# Choosing a crystal that sends sound to a detector at 15°

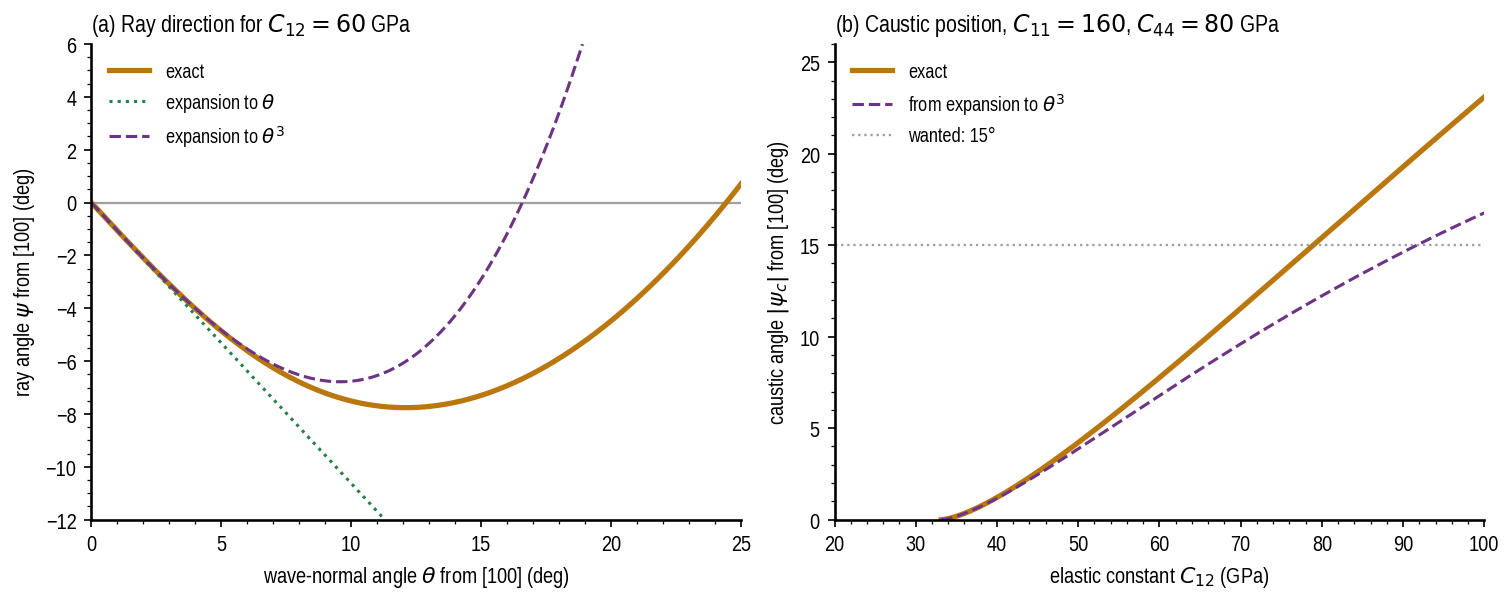

A short heat pulse in a cold, pure crystal can cross it as sound waves that hardly scatter. The energy does not spread evenly: it piles up along certain directions, called caustics. Anyone placing a small detector on the far face needs to know where these lie. Here the task runs the other way: the detector sits 15° from the [100] axis, in a cube plane, and a cubic crystal must be found to suit it.

The figure is calculated from elasticity theory for waves much longer than the atomic spacing, with round model constants that belong to no particular material. It follows the slowest wave polarized in the cube plane. Its wavefronts advance along the wave normal, at angle $\theta$ from [100], while its energy travels along the ray, at angle $\psi$.

**What makes the bright direction.** Follow the orange curve in panel (a) through its trough. Wave normals between 10° and 15° all send their energy into a band of ray angles only about half a degree wide. The bottom of the trough is the caustic, $\psi_c$. The negative sign means that the energy leaves on the other side of the axis from the wave normal; by symmetry there is a matching caustic on the opposite side. Panel (b) plots the size of this angle as the elastic constant $C_{12}$ changes.

**Making the choice.** In panel (b), find where the orange curve meets the dotted line and read down to $C_{12}$. That is the design value for $C_{11}=160$ and $C_{44}=80$ GPa.

To turn it into a search rule for materials, divide your reading by 160. Ray directions depend only on the ratios of the elastic constants, so a stiffer or softer crystal serves equally well if the ratios match. Look for $C_{44}/C_{11}=0.5$ and a $C_{12}/C_{11}$ just below one half.

**How close must the match be?** Between 80 and 100 GPa the orange curve climbs from about 15.4° to 23.1°, or roughly 0.39° per GPa. The slope is much the same at the design point. Holding the caustic within 1° of its target therefore allows an error of about 2.6 GPa in $C_{12}$, or 0.016 in $C_{12}/C_{11}$, with the other ratio fixed. Across 10 mm of crystal, with the faces perpendicular to [100], that 1° shifts the bright line by about 0.2 mm.

**What to ask of the supplier.** Sound speeds measured along [100] cannot settle the choice. They depend on $C_{11}$, $C_{44}$ and the density, but not on $C_{12}$. Every crystal along the horizontal axis of panel (b) would give the same axial speeds at equal density. Yet below about 33 GPa the trough of panel (a) is gone, and with it the caustic it makes in this plane, while at 100 GPa that caustic lies more than 20° off axis. Ask for $C_{12}$ itself, or for a sound speed in an oblique direction that depends on it.

**Which formula to use.** The purple curves come from a power series in $\theta$, cut off after $\theta^3$. It gives a compact formula for the caustic, and just above the threshold, where the caustic lies close to the axis, it works well: up to a caustic angle of about 3°, it is within roughly 0.2° of the exact result.

At 15° the choice of formula decides which crystal you buy. The purple curve reaches the dotted line near 92 GPa. Go straight up from there to the orange curve: that crystal would put its caustic at about 20°. Over the same 10 mm, the bright line would land at

$$10\tan 20^\circ\approx3.6\ \text{mm}\quad\text{instead of}\quad 10\tan 15^\circ\approx2.7\ \text{mm}$$

from the axis, and a detector half a millimetre wide would miss it.

Panel (a) shows where the error enters. The series follows the exact curve closely for the first 5° or so of $\theta$, but the trough lies farther out. A caustic is set by the place where the ray angle turns back, so that is where an approximation has to be good.

For this detector, then, select with the orange curve and keep the short formula for caustics within a few degrees of the axis. The angle fixes where the bright line falls; its brightness also depends on the wavelength and the size of the source.